Student: The third-order elastic constants form a rank-6 tensor with 729 components. How many constants survive in polycrystalline aluminium, and how do their number and values respond when I change one condition?

Lecturer: Fix the premises first. Rotations are proper and three-dimensional. The elastic energy per undeformed volume is

W = (1/2) Σ Cᵢₖ ηᵢηₖ + (1/6) Σ Cᵢₖₗ ηᵢηₖηₗ + …,

with constants symmetric in their indices and Lagrangian strains (η₁, …, η₆) = (η₁₁, η₂₂, η₃₃, 2η₂₃, 2η₁₃, 2η₁₂). All grains are taken to carry the same strain, so the aggregate's constants are orientation averages of a grain's. We start from random orientations.

Now reduce a general rank-n tensor. In the spherical basis each index carries m = −1, 0 or 1, and these values add. The number of components with total m is therefore c(n,m), the coefficient of xᵐ in (1/x + 1 + x)ⁿ. An irreducible part of weight j, written (j), contains each m from −j to j once. So c(n,j) counts the parts of weight j or higher, and weight j occurs

N(n,j) = c(n,j) − c(n,j+1)

times. For m = 0, 1, …, rank 3 has c = 7, 6, 3, 1 and rank 4 has c = 19, 16, 10, 4, 1, giving

rank 3 = (0) + 3(1) + 2(2) + (3),
rank 4 = 3(0) + 6(1) + 6(2) + 3(3) + (4).

Averaging over all orientations keeps weight 0 and removes the rest. The isotropic counts N(n,0) for n = 2 to 8 are 1, 1, 3, 6, 15, 36, 91.

Student: Then the polycrystal has 141 − 126 = 15 constants. But you treated the six indices as unrelated, and strain is symmetric.

Lecturer: Make that the first change: impose the index symmetries. Constraints cannot add invariants, so expect a fall. An isotropic polynomial in the strain tensor η is symmetric in the three principal strains, hence a polynomial in tr η, tr η² and tr η³. Degree three allows (tr η)³, (tr η)(tr η²) and tr η³, so I predict three constants.

Student: That bypasses your formula.

Lecturer: The subtraction uses nothing but the m content, so it applies here too. Strain is (0) + (2), with m = −2, −1, 0, 0, 1, 2. The number d(p,m) of monomials of degree p and total m is the coefficient of tᵖxᵐ in

1/[(1 − t)²(1 − tx)(1 − t/x)(1 − tx²)(1 − t/x²)].

Starting at m = 0, it is 5, 3, 3, 1, 1 for p = 2 and 10, 7, 7, 4, 3, 1, 1 for p = 3. Taking differences,

second order = 2(0) + 2(2) + (4),
third order = 3(0) + 3(2) + (3) + 2(4) + (6).

The count falls from 15 to 3.

Student: Second change: go to fourth order. The unrestricted count jumps from 15 to 91, so I expect a similar jump.

Lecturer: I predict a rise of one. Multiplying the three invariants by tr η gives three of degree four, and (tr η²)² is the single product without that factor. The calculation agrees: d(4,0) − d(4,1) = 18 − 14 = 4.

Student: Third change: stay at third order, but replace the aggregate by one fcc grain. The symmetry is lower. Does each of the seven anisotropic parts add a constant?

Lecturer: The weight-2 parts add none. Each is a traceless symmetric matrix, which cubic symmetry forces to be a multiple of the identity, hence zero. Weight 4 does contribute, because the sum of the fourth powers of a vector's components has cubic symmetry without being isotropic. So expect a rise of at least two.

To count the invariants in weight j, average its character χⱼ(φ) = sin[(j + 1/2)φ]/sin(φ/2), where φ is the rotation angle, over the cube's 24 rotations:

[2j + 1 + 8χⱼ(2π/3) + 9χⱼ(π) + 6χⱼ(π/2)]/24.

For j = 0 to 6 this gives 1, 0, 0, 0, 1, 0, 1. The parts 2(4) + (6) add three constants, making six: C₁₁₁, C₁₁₂, C₁₂₃, C₁₄₄, C₁₆₆ and C₄₅₆. Second order gains one, making three: C₁₁, C₁₂ and C₄₄.

Student: Those are counts. I want changes in gigapascals.

Lecturer: Apply a uniaxial strain η = ε v⊗v, with v a unit vector in the cube axes, and write W = Lε²/2 + Tε³/6 + …. Put q = v₁²v₂² + v₂²v₃² + v₃²v₁² and r = v₁²v₂²v₃². Collecting the terms that cubic symmetry makes equivalent gives

L = C₁₁(1 − 2q) + (2C₁₂ + 4C₄₄)q,
T = C₁₁₁(1 − 3q + 3r) + (3C₁₁₂ + 12C₁₆₆)(q − 3r) + (6C₁₂₃ + 36C₁₄₄ + 48C₄₅₆)r.

Thus T = C₁₁₁ + aq + br, with

a = −3C₁₁₁ + 3C₁₁₂ + 12C₁₆₆,
b = 3C₁₁₁ − 9C₁₁₂ − 36C₁₆₆ + 6C₁₂₃ + 36C₁₄₄ + 48C₄₅₆.

Weights 4 and 6 have one cubic harmonic each:

K₄ = 1 − 5q, K₆ = 1 − 21q/2 + 231r/2.

Made homogeneous with powers of v·v, both satisfy Laplace's equation. Matching coefficients in L = L₀ + L₄K₄ and T = T₀ + T₄K₄ + T₆K₆ gives

L₄ = 2(C₁₁ − C₁₂ − 2C₄₄)/5, L₀ = C₁₁ − L₄,
T₄ = −(a + b/11)/5, T₆ = 2b/231, T₀ = C₁₁₁ − T₄ − T₆.

The random aggregate keeps L₀ and T₀. The compiled room-temperature values for aluminium listed by Blaschke, C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa, give L₀ = 110.9 GPa and L₄ = −4.14 GPa.

For third order I assume a model grain with C₁₁₁ = −1100, C₁₁₂ = −300, C₁₂₃ = 40, C₁₄₄ = −20, C₁₆₆ = −350 and C₄₅₆ = −30, all in GPa, so every value of T belongs to this model. Then T₀ = -1364 GPa, T₄ = 177 GPa and T₆ = 87.3 GPa.

Student: Fourth change: texture. Let a fraction f = 0.3 of the grains align a ⟨100⟩ direction with a common fibre axis, randomly rotated about it, while the rest stay random. Axial symmetry admits every m = 0 component, so d(3,0) = 10 constants. How can two harmonics describe the shift?

Lecturer: Averaging over rotations does not mix weights, so weights 2 and 3, absent in the grain, stay absent. By the addition theorem, averaging Kⱼ about a crystal direction h gives Kⱼ(h)Pⱼ(cos θ), where Pⱼ is the Legendre polynomial and θ is the angle between the strain direction and the fibre. The shifts from the random aggregate are

ΔL = f L₄K₄(h)P₄(cos θ),
ΔT = f [T₄K₄(h)P₄(cos θ) + T₆K₆(h)P₆(cos θ)].

For ⟨100⟩ and θ = 0, every K and P equals 1. Since L₄ is negative while T₄ and T₆ are positive, L must fall and T must become less negative, both in proportion to f. The calculation gives ΔL = −1.24 GPa and ΔT = +79.2 GPa, which are 1.1% and 5.8% of the starting magnitudes.

Student: Fifth change: align ⟨111⟩ instead. There q = 1/3 and r = 1/27, so K₄ = −2/3. Both shifts should reverse and shrink by a third.

Lecturer: That holds for L, because second order contains no weight 6: ΔL = +0.827 GPa. But K₆ = 16/9, so in T the two weights compete. With T₄ positive, the shift stays positive if T₆/T₄ exceeds 3/8. The model's ratio is 0.494, so I predict no reversal. Weight 4 contributes −35.3 GPa and weight 6 contributes +46.5 GPa, leaving ΔT = +11.2 GPa.

Student: That partial cancellation depends on the direction. Sixth change: keep the ⟨111⟩ fibre and strain across it, at θ = π/2.

Lecturer: Then P₄ = 3/8 and P₆ = −5/16. So ΔL keeps its sign and drops to 3/8 of its value. In ΔT the weight-4 term stays negative and the weight-6 term turns negative, so the shift must reverse. The calculation gives ΔL = +0.310 GPa and ΔT = −27.8 GPa.

Student: If the weights vary differently with θ, some direction should hide the texture from L but not from T.

Lecturer: Take the zero of P₄ at cos²θ = (15 + 2√30)/35, that is, θ = 30.6°. There ΔL vanishes for every f and h, and ΔT comes from weight 6 alone. Since P₆ = −0.385 at that angle, the ⟨111⟩ fibre must lower T, and the calculation gives ΔT = −17.9 GPa. This shift isolates the single weight-6 part that third order has and second order lacks.

The plot below follows the model's ΔT, its two parts and ΔL (magnified ten times) through every angle θ for the ⟨111⟩ fibre with f = 0.3. Along the fibre the two weights largely cancel, while across it they add to give ΔT = −27.8 GPa. At the marked angle, θ = 30.6°, ΔL and the weight-4 part pass through zero together, and ΔT meets the weight-6 curve.

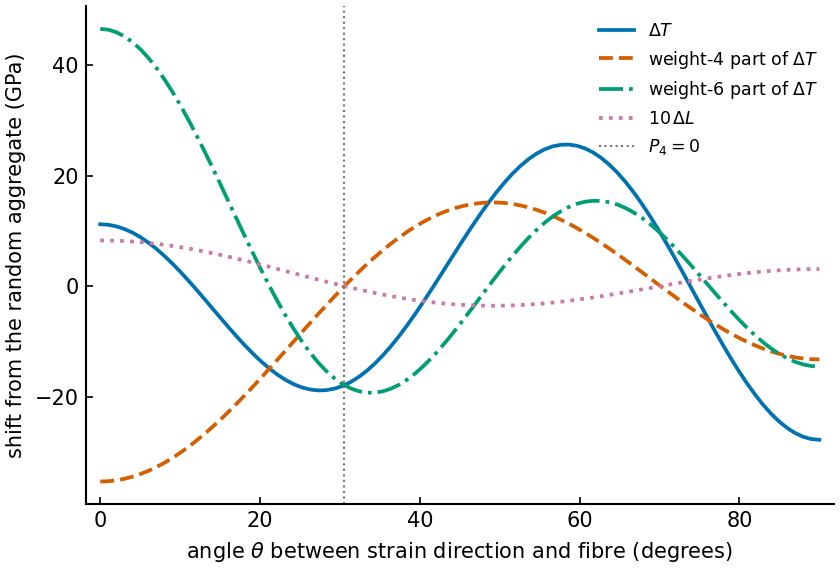

